# Solution key: the circle bound in conductance spectroscopy

**Problem.** A germanium MOS capacitor has an oxide of 2 nm equivalent thickness, referred to an assumed relative permittivity of 3.9. Its interface admittance has $C_p\ge 0$ and $G_p\ge 0$ and lies in series with $C_{ox}$.

(a) Bound the measured point $(C_m,\,G_m/\omega)$.
(b) Solve the model with one trap level.
(c) Find how well the height of the measured peak determines the trap capacitance $C_{it}$.

**Conventions.** All admittances and capacitances are per unit area, $\omega>0$, and signals vary as $e^{i\omega t}$. Dividing an admittance by $i\omega$ gives a complex capacitance:

$$c_m=C_m-i\,\frac{G_m}{\omega},\qquad c_p=C_p-ig,\qquad g=\frac{G_p}{\omega}.$$

## (a) General bound

The series connection gives $c_m=C_{ox}c_p/(C_{ox}+c_p)$. Separating real and imaginary parts,

$$C_{ox}C_m-C_m^2-\left(\frac{G_m}{\omega}\right)^2=\frac{C_{ox}^3C_p}{(C_{ox}+C_p)^2+g^2}\ge 0,$$

$$\frac{G_m}{\omega}=\frac{C_{ox}^2\,g}{(C_{ox}+C_p)^2+g^2}\ge 0.$$

The first line is equivalent to

$$\left(C_m-\frac{C_{ox}}{2}\right)^2+\left(\frac{G_m}{\omega}\right)^2\le\frac{C_{ox}^2}{4}.$$

The point therefore lies in the upper half of a disc of diameter $C_{ox}$ centred at $(C_{ox}/2,\,0)$, and

$$\boxed{\frac{G_m}{\omega}\le\frac{C_{ox}}{2}}$$

Equality holds for $C_p=0$, $g=C_{ox}$.

If a semiconductor capacitance $C_s$ lies in parallel with the traps, then $C_p\ge C_s$. With $A=C_{ox}+C_s$, the second line gives a tighter bound:

$$\frac{G_m}{\omega}\le\frac{C_{ox}^2\,g}{A^2+g^2}\le\frac{1}{2}\,\frac{C_{ox}^2}{A}.$$

The last step follows from $(A-g)^2\ge 0$.

## (b) One trap level

The level exchanges carriers with one band. It is represented by $C_{it}$ in series with a resistance $R_{it}$, and this branch is parallel to $C_s$:

$$c_p=C_s+\frac{C_{it}}{1+i\omega R_{it}C_{it}}.$$

Inserting this into the series formula leaves a single relaxation:

$$c_m=\frac{C_{ox}C_s}{A}+\frac{C_{ox}^2C_{it}}{A(A+C_{it})}\,\frac{1}{1+i\omega\tau_m},\qquad \tau_m=\frac{R_{it}C_{it}A}{A+C_{it}}.$$

As $\omega$ varies, $c_m$ traces a semicircle. Since $\omega\tau_m/(1+\omega^2\tau_m^2)$ has its maximum $1/2$ at $\omega\tau_m=1$, the peak height is

$$\boxed{P=\frac{1}{2}\,\frac{C_{ox}^2\,C_{it}}{A(A+C_{it})}}$$

**Comparison with (a).** For $C_{it}\to\infty$ at fixed $R_{it}$, $P\to(C_{ox}^2/A)/2$, which is the tighter general bound. With $C_s=0$ as well, the limit is $C_{ox}/2$. In the same limit $\tau_m\to R_{it}A$, so the peak position also ceases to depend on $C_{it}$.

## (c) Loss of sensitivity

Logarithmic differentiation gives

$$S=\frac{d\ln P}{d\ln C_{it}}=\frac{A}{A+C_{it}}.$$

A small relative error in $P$ is thus multiplied by $1+C_{it}/A$ in $C_{it}$. For a finite error, replace $P$ by $(1+\delta)P$ and solve for the apparent value $C_{it}'$, with $C_{ox}$ and $C_s$ known:

$$\frac{C_{it}'}{C_{it}}=\frac{1+\delta}{1-\delta\,C_{it}/A}.$$

A finite positive solution requires $\delta<A/C_{it}$. Beyond that, the reading exceeds the saturated peak.

**Numbers.** The oxide has $C_{ox}=$ 1.73 µF/cm². Germanium has a static dielectric constant of 16.2 (compiled value, Ioffe Institute). An assumed depletion width of 50 nm gives $C_s=$ 0.287 µF/cm², hence $A=$ 2.01 µF/cm².

For $N_t$ traps per area at one energy, the occupancy is $f=1/[1+e^{(E_t-E_F)/k_BT}]$, with any degeneracy factor absorbed in $E_t$. Then

$$C_{it}=q^2N_t\frac{df}{dE_F}=\frac{q^2N_t}{k_BT}f(1-f)=\frac{q^2N_t}{4k_BT}\quad\text{at } f=\frac{1}{2}.$$

The table takes $T=$ 300 K, assumed trap densities and an assumed reading error of magnitude $|\delta|=$ 0.02. Capacitances and $P$ are in µF/cm².

| $N_t$ (cm⁻²) | $C_{it}$ | $P$ | $S$ | $C_{it}'/C_{it}$, low reading | $C_{it}'/C_{it}$, high reading |
|---|---|---|---|---|---|
| 1 × 10¹¹ | 0.155 | 0.0529 | 0.929 | 0.978 | 1.02 |
| 1 × 10¹² | 1.55 | 0.322 | 0.565 | 0.965 | 1.04 |
| 1 × 10¹³ | 15.5 | 0.655 | 0.115 | 0.849 | 1.21 |
| 1 × 10¹⁴ | 155 | 0.731 | 0.0128 | 0.386 | none |

The saturated peak is 0.740 µF/cm², below the general ceiling $C_{ox}/2=$ 0.863 µF/cm². In the last row $A/C_{it}=$ 0.0130 is smaller than the reading error, so the high reading matches no finite $C_{it}$.

The peak height reaches half its saturated value at $C_{it}=A$ and flattens well above it, so that widely different trap capacitances give nearly the same peak. The curve is $P$ from part (b) against $C_{it}$, with $C_{ox}=$ 1.73 µF/cm² and $C_s=$ 0.287 µF/cm² held fixed.

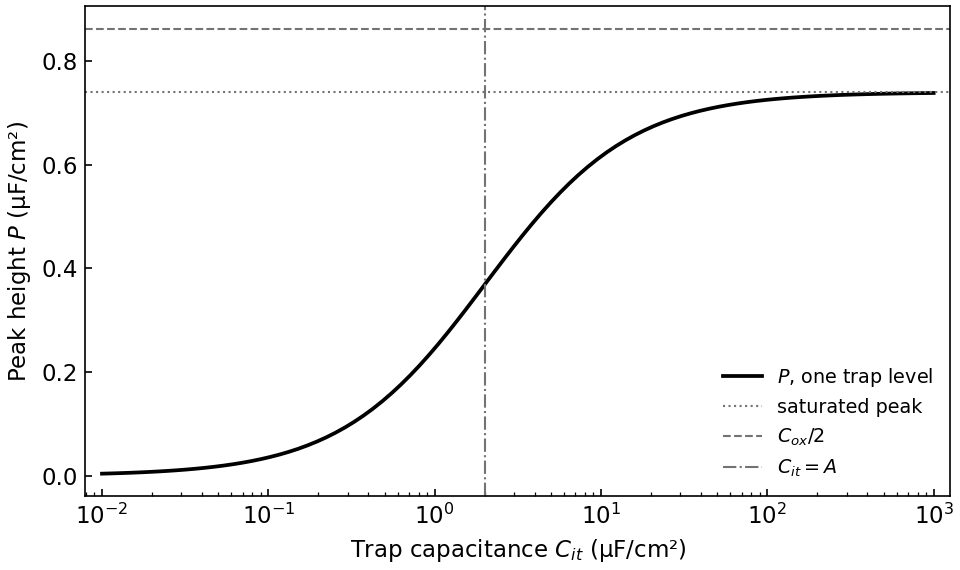

**Conclusion.** The peak height loses its sensitivity when $C_{it}\gg C_{ox}+C_s$. Here $C_s<C_{ox}$, so $C_{it}\gg C_{ox}$ is sufficient. These numbers belong to the one-level model with the stated assumed parameters.